# Subtracting the noise variances of a differential flash column: a wrong attempt and its repair

A differential flash column computes a signed dot product by subtracting the currents of two bit lines. The attempt in Section 2 subtracts the noise variances of the two lines as well. **That attempt is wrong, and so is its answer**: it predicts an error-free output from cells that each carry an error of 10 %. The variances add. The resulting signal-to-noise ratio is finite, independent of the number of rows, and set by the cell error and by the way each weight is shared between its two cells.

## 1. Model and conventions

The column has $N$ rows. Row $i$ is driven by a voltage $x_i$ and holds a signed weight $w_i$, which has the unit of a conductance. The weight is stored as the difference of two non-negative target conductances,

$$w_i = G_i^+ - G_i^- . \tag{1}$$

The cells $G_i^+$ feed the plus bit line and the cells $G_i^-$ feed the minus bit line. We take the cells as linear conductors, the wires as free of resistance, both bit lines as held at zero volts, and the subtraction of their currents as ideal.

The cells are a model of SONOS (silicon–oxide–nitride–oxide–silicon) cells after a retention bake. In this model the bake turns each target conductance into

$$\tilde G_i^\pm = G_i^\pm\,(1+\varepsilon_i^\pm), \tag{2}$$

with a random relative error $\varepsilon_i^\pm \ge -1$. Any drift factor common to all cells is taken as divided out. "Noise" on this page means the output error that the $\varepsilon_i^\pm$ cause. Three premises fix the statistics.

- **P1, errors.** Each $\varepsilon_i^\pm$ has mean zero and variance $e^2$, so $e$ is the root-mean-square (rms) relative error. The $2N$ errors are independent of one another and of the weights and inputs.
- **P2, weights.** The $w_i$ are independent draws from one distribution with mean zero and mean square $\langle w^2\rangle > 0$.
- **P3, inputs.** The $x_i$ are fixed numbers, not all zero. We write $X=\sum_i x_i^2$.

Equation (1) leaves the sum of the two conductances free, and we compare two choices. **One-sided storage** puts the whole weight into one cell:

$$G^+=\max(w,0),\qquad G^-=\max(-w,0). \tag{3}$$

The idle cell has zero conductance and, by (2), contributes no error. **Offset storage** places the two cells symmetrically about a fixed conductance $G_0$:

$$G^\pm = G_0 \pm \frac{w}{2}. \tag{4}$$

Non-negative conductances then require $G_0\ge |w|/2$ for every weight that can occur.

The output current is $\sum_i x_i(\tilde G_i^+-\tilde G_i^-)=y+n$. Its signal part $y$ and its noise part $n$ are

$$y=\sum_i x_i w_i,\qquad n=n_+-n_-,\qquad n_\pm=\sum_i x_i G_i^\pm\varepsilon_i^\pm . \tag{5}$$

An overbar denotes the average over the errors at fixed weights, and angle brackets denote the average over the weights. By P1, $\overline{n}=0$, so the noise variance of a given column is $\sigma^2=\overline{n^2}$. The signal power, the noise power and their ratio are defined as

$$P_s=\langle y^2\rangle,\qquad P_n=\langle\sigma^2\rangle,\qquad R=\frac{P_s}{P_n}. \tag{6}$$

In decibels the ratio is $10\log_{10}R$. The rms error as a fraction of the rms signal is $R^{-1/2}$.

For the numbers we take $e$ = 10 % after the bake. We assume weights distributed uniformly between $-w_m$ and $w_m$, with an assumed $w_m$ = 10 µS, and an assumed rms input $x_{\rm rms}=\sqrt{X/N}$ of 0.1 V. All numerical results belong to this model.

## 2. The wrong attempt

**This section contains a faulty line, and its conclusion is false.** Equations that carry the fault are labelled W.

**Step A: signal power.** By P2, $\langle w_iw_j\rangle$ vanishes for $i\ne j$ and equals $\langle w^2\rangle$ for $i=j$. Hence

$$P_s=\sum_{i,j}x_ix_j\langle w_iw_j\rangle = X\langle w^2\rangle . \tag{7}$$

**Step B: variance of each bit line.** By P1, products of errors from different cells average to zero. The variances of the two branches are therefore

$$\sigma_\pm^2=\overline{n_\pm^2}=e^2\sum_i x_i^2\,(G_i^\pm)^2 . \tag{8}$$

**Step C: combining the branches (wrong).** The attempt argues that the circuit subtracts the minus line from the plus line, noise included, and writes

$$\sigma^2_{\rm wrong}=\sigma_+^2-\sigma_-^2=e^2\sum_i x_i^2\left[(G_i^+)^2-(G_i^-)^2\right]. \tag{W1}$$

**Step D: inserting the storage rules.** For one-sided storage the bracket is $w^2$ for a positive weight and $-w^2$ for a negative one, that is, $w|w|$. For offset storage it is $(G_0+w/2)^2-(G_0-w/2)^2=2G_0w$. Thus

$$\sigma^2_{\rm wrong}=\begin{cases} e^2\sum_i x_i^2\,w_i|w_i| & \text{one-sided},\\[4pt] 2e^2G_0\sum_i x_i^2\,w_i & \text{offset}.\end{cases} \tag{W2}$$

**Step E: averaging over the weights.** Both summands are odd functions of the weight. The uniform distribution is symmetric about zero, so both averages vanish:

$$P_{n,\rm wrong}=0,\qquad R_{\rm wrong}=\infty . \tag{W3}$$

The false conclusion is that a differential column cancels the bake error in either storage scheme, whatever the value of $e$.

## 3. The symptom: a negative variance

A variance is the mean of a square and cannot be negative. The expressions (W2) can be negative, and a single pair of cells shows it.

Take one row with the weight $w$ = -4 µS in offset storage, with $G_0=w_m/2$ = 5 µS. The target conductances are $G^+$ = 3 µS and $G^-$ = 7 µS. At an input of 0.1 V, (W1) gives

$\sigma^2_{\rm wrong}$ = -4000 nA²,

which has no real square root and so defines no rms error.

The true variance of this pair can be found by counting. Let each relative error be $+e$ or $-e$ with equal probability, independently of the other, which satisfies P1. There are four equally likely outcomes for $n=x\,(G^+\varepsilon^+-G^-\varepsilon^-)$:

| $\varepsilon^+$ | $\varepsilon^-$ | $n$ (nA) | $n^2$ (nA²) |
|---|---|---|---|
| $+e$ | $+e$ | -40 | 1600 |
| $+e$ | $-e$ | 100 | 10000 |
| $-e$ | $+e$ | -100 | 10000 |
| $-e$ | $-e$ | 40 | 1600 |

The mean of the last column is 5800 nA². The wrong formula misses both its sign and its magnitude. The two errors partly cancel in the outcomes where they have the same sign, and they reinforce each other in the outcomes where their signs differ.

The same defect appears as a broken symmetry. Exchanging the two bit lines turns $n$ into $-n$ and leaves $n^2$ unchanged, so a correct variance must be invariant under the exchange. Expression (W1) changes sign.

The sign change also explains the zero in (W3). Reversing all weights leaves their uniform distribution unchanged and reverses the sign of (W2), while the value zero has probability zero. The attempt therefore assigns a negative variance to a randomly drawn column with probability 1/2. Its vanishing noise power is the result of averaging these negative values against the positive ones.

One check fails to reveal the fault. In one-sided storage with no negative weight, $\sigma_-^2=0$, and adding or subtracting it makes no difference. A check of the sign has to use a column in which the minus line carries current.

## 4. The faulty line

Steps A and B follow from the premises, and Steps D and E are correct algebra applied to a false input. **The faulty line is Step C, equation (W1).** It carries the minus sign of $n=n_+-n_-$ over to the variances. Averaging is linear, so means do subtract, but a variance requires squaring first:

$$\sigma^2=\overline{(n_+-n_-)^2}=\sigma_+^2+\sigma_-^2-2\,\overline{n_+n_-}. \tag{9}$$

The minus branch enters with the coefficient $(-1)^2=+1$, and the sign of the subtraction survives in the cross term. By (5) that term contains

$$\overline{n_+n_-}=\sum_{i,j}x_ix_j\,G_i^+G_j^-\;\overline{\varepsilon_i^+\varepsilon_j^-}. \tag{10}$$

Every product $\varepsilon_i^+\varepsilon_j^-$ involves two different cells, even for $i=j$, so P1 makes each average zero. The line that replaces (W1) is

$$\boxed{\;\sigma^2=\sigma_+^2+\sigma_-^2=e^2\sum_i x_i^2\left[(G_i^+)^2+(G_i^-)^2\right]\;} \tag{11}$$

This expression is non-negative and invariant under exchange of the bit lines. For the pair of Section 3 it gives 5800 nA², in agreement with the count. For any column, (W1) falls short of it by $2\sigma_-^2$.

Replacing (W1) by (11) changes the variance of a single pair as plotted against its weight, for $e$ = 10 %, an input of 0.1 V and, in offset storage, $G_0$ = 5 µS. The wrong curves are odd in $w$ and negative for every negative weight, so they average to zero over the uniform distribution, whereas the correct curves are even and never negative. The two formulas agree only where the minus cell has zero conductance, as it does for all positive weights in one-sided storage.

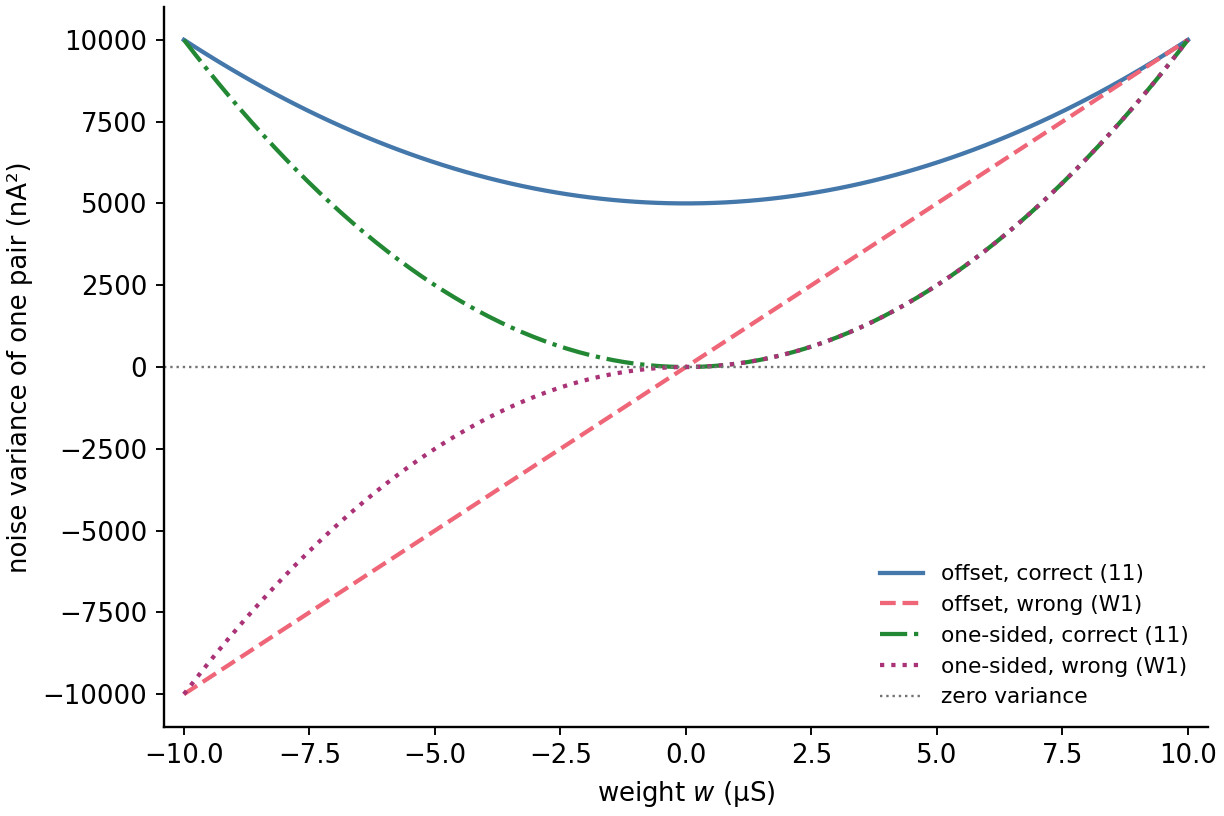

### Correlation does not rescue the attempt

Cancellation between the branches enters (9) through the cross term. To find how much it can remove, relax P1 for this paragraph: let the two errors within each pair have a correlation coefficient $\rho$, with $-1\le\rho\le1$, and keep different pairs independent. Then (10) becomes $\rho e^2\sum_i x_i^2G_i^+G_i^-$. Using (1) in (9) gives

$$\sigma^2=e^2\sum_i x_i^2\left[w_i^2+2(1-\rho)\,G_i^+G_i^-\right]. \tag{12}$$

The second term in the bracket is non-negative and vanishes at $\rho=1$. The first term is independent of $\rho$, because a relative error shared by both cells multiplies their difference, which is the weight itself. Even complete correlation therefore leaves the variance $e^2\sum_i x_i^2w_i^2$, and no value of $\rho$ yields the zero noise power of (W3).

## 5. The mended derivation

We return to P1–P3. All weights have the same distribution, so averaging (11) over them gives each row the same factor:

$$P_n=e^2X\left\langle (G^+)^2+(G^-)^2\right\rangle . \tag{13}$$

The signal power (7) contains the same factor $X$, which cancels in the ratio:

$$R=\frac{\langle w^2\rangle}{e^2\left\langle (G^+)^2+(G^-)^2\right\rangle}. \tag{14}$$

Neither the number of rows nor the input pattern appears in (14). At a fixed rms input, $X=Nx_{\rm rms}^2$, so the rms signal and the rms error both grow as $\sqrt N$.

### One-sided storage

By (3), one cell of the pair has conductance $|w|$ and the other has zero. The sum of their squares is $w^2$, and

$$\boxed{\;R_{\rm one}=\frac{1}{e^2}\quad\text{for any }N\;} \tag{15}$$

No other split of the weights into non-negative conductances does better under these premises. Squaring (1) gives $(G^+)^2+(G^-)^2=w^2+2G^+G^-$, and the product $G^+G^-$ cannot be negative. The denominator of (14) is therefore at least $e^2\langle w^2\rangle$, which is the value that one-sided storage attains.

### Offset storage

By (4), the terms linear in $w$ cancel in the sum of squares:

$$\left(G_0+\frac w2\right)^2+\left(G_0-\frac w2\right)^2=2G_0^2+\frac{w^2}{2}. \tag{16}$$

The wrong attempt kept these linear terms and lost the two terms that remain in (16). Inserting (16) into (14) gives

$$\boxed{\;R_{\rm off}=\frac{\langle w^2\rangle}{e^2\left(2G_0^2+\langle w^2\rangle/2\right)}\quad\text{for any }N\;} \tag{17}$$

The offset drops out of the signal but stays in the noise, since each cell's error is proportional to that cell's whole conductance. A pair that stores $w=0$ still contributes the variance $2e^2x^2G_0^2$ at input $x$.

Comparing the denominators of (15) and (17) shows that

$$R_{\rm off}<R_{\rm one}\quad\Longleftrightarrow\quad G_0^2>\frac{\langle w^2\rangle}{4}. \tag{18}$$

The requirement $G_0\ge|w|/2$ already implies $G_0^2\ge\langle w^2\rangle/4$. Equality needs $|w|=2G_0$ with probability one, in which case one cell of each pair is at zero and the two schemes coincide. For every other admissible distribution, offset storage has the lower ratio.

### The role of the zero mean

The cancellation of $N$ rests on the absence of cross terms in (7). If the weights have a mean $\mu$ and all inputs equal $x$, the $N(N-1)$ cross terms each contribute $x^2\mu^2$, while (13) keeps its form. One-sided storage then gives

$$R=\frac{1}{e^2}\left[1+(N-1)\frac{\mu^2}{\langle w^2\rangle}\right], \tag{19}$$

which grows with $N$ for $\mu\ne0$ and reduces to (15) under P2.

## 6. The size of the error for the baked SONOS pairs

### Averaged over the weights

The uniform distribution has $\langle w^2\rangle=w_m^2/3$, so (17) becomes

$$R_{\rm off}=\frac{1}{e^2\left(6G_0^2/w_m^2+1/2\right)}. \tag{20}$$

The smallest admissible offset, $G_0=w_m/2$, gives $1/(2e^2)$, half the one-sided ratio. The offset $G_0=w_m$ gives $2/(13e^2)$. With $e$ = 10 % the values are:

| Storage | Wrong $R$ | Correct $R$ | Correct $R$ (dB) | rms error / rms signal |
|---|---|---|---|---|
| one-sided | $\infty$ | 100.0 | 20.0 | 10.0 % |
| offset, $G_0=w_m/2$ | $\infty$ | 50.0 | 17.0 | 14.1 % |
| offset, $G_0=w_m$ | $\infty$ | 15.4 | 11.9 | 25.5 % |

The attempt misses the whole noise power in each case. It also rates the three cases as equal, whereas the two offsets cost 3.0 dB and 8.1 dB relative to one-sided storage.

The currents follow from (7) and (13) at $x_{\rm rms}$ = 0.1 V. The attempt puts zero in place of every entry in the last two columns:

| $N$ | rms signal (µA) | rms error, one-sided (µA) | rms error, $G_0=w_m/2$ (µA) |
|---|---|---|---|
| 16 | 2.31 | 0.231 | 0.327 |
| 256 | 9.24 | 0.924 | 1.31 |
| 4096 | 37.0 | 3.70 | 5.23 |

From one row of the table to the next, signal and error grow by the same factor, so their ratio stays fixed.

### For one programmed column

For a particular set of weights, the slip can give a positive, finite answer and so hide the symptom. Take four rows with the weights 9, -8, 4 and -5 µS. In place of P2 and P3, hold these weights fixed and let each input be $+x$ or $-x$, independently and with equal probability, with $x$ = 0.1 V. Averaging over the input signs removes the cross terms and gives the signal power $x^2\sum_i w_i^2$. The variance (11) is the same for every sign pattern.

In one-sided storage that variance is $e^2x^2\sum_i w_i^2$, so the ratio is again $1/e^2$. Dividing (W2) by it gives

$$\eta=\frac{\sigma^2_{\rm wrong}}{\sigma^2}=\frac{\sum_i w_i|w_i|}{\sum_i w_i^2}, \tag{21}$$

which is 0.0430 for this column. The attempt reports an rms error of 28.3 nA against the correct 136 nA, too small by a factor of 4.82. It reports a power ratio of 33.7 dB against the correct 20.0 dB. Reversing all four weights leaves the true variance unchanged and makes $\eta$ negative, which brings the symptom back.

In offset storage with $G_0=w_m/2$, (W2) gives zero because these four weights sum to zero. The correct rms error, from (11) and (16), is 171 nA.

### A false dependence on array size

The slip also makes long columns look more accurate than short ones. Return to independent uniform weights in one-sided storage, with inputs of equal magnitude $x$. Expression (W2) is then a sum of $N$ independent terms of mean zero, each with mean square $e^4x^4\langle w^4\rangle$, where $\langle w^4\rangle=w_m^4/5$. Its rms value over columns is $e^2x^2w_m^2\sqrt{N/5}$, while the true noise power is $e^2x^2w_m^2N/3$. Their quotient is

$$\frac{\sqrt{\left\langle(\sigma^2_{\rm wrong})^2\right\rangle}}{P_n}=\frac{3}{\sqrt{5N}}. \tag{22}$$

In this rms sense the wrong variance amounts to 33.5 % of the true noise power at $N$ = 16, to 8.39 % at $N$ = 256, and to 2.10 % at $N$ = 4096. The correct power ratio of the one-sided column is $1/e^2$, or 20.0 dB, at all three sizes.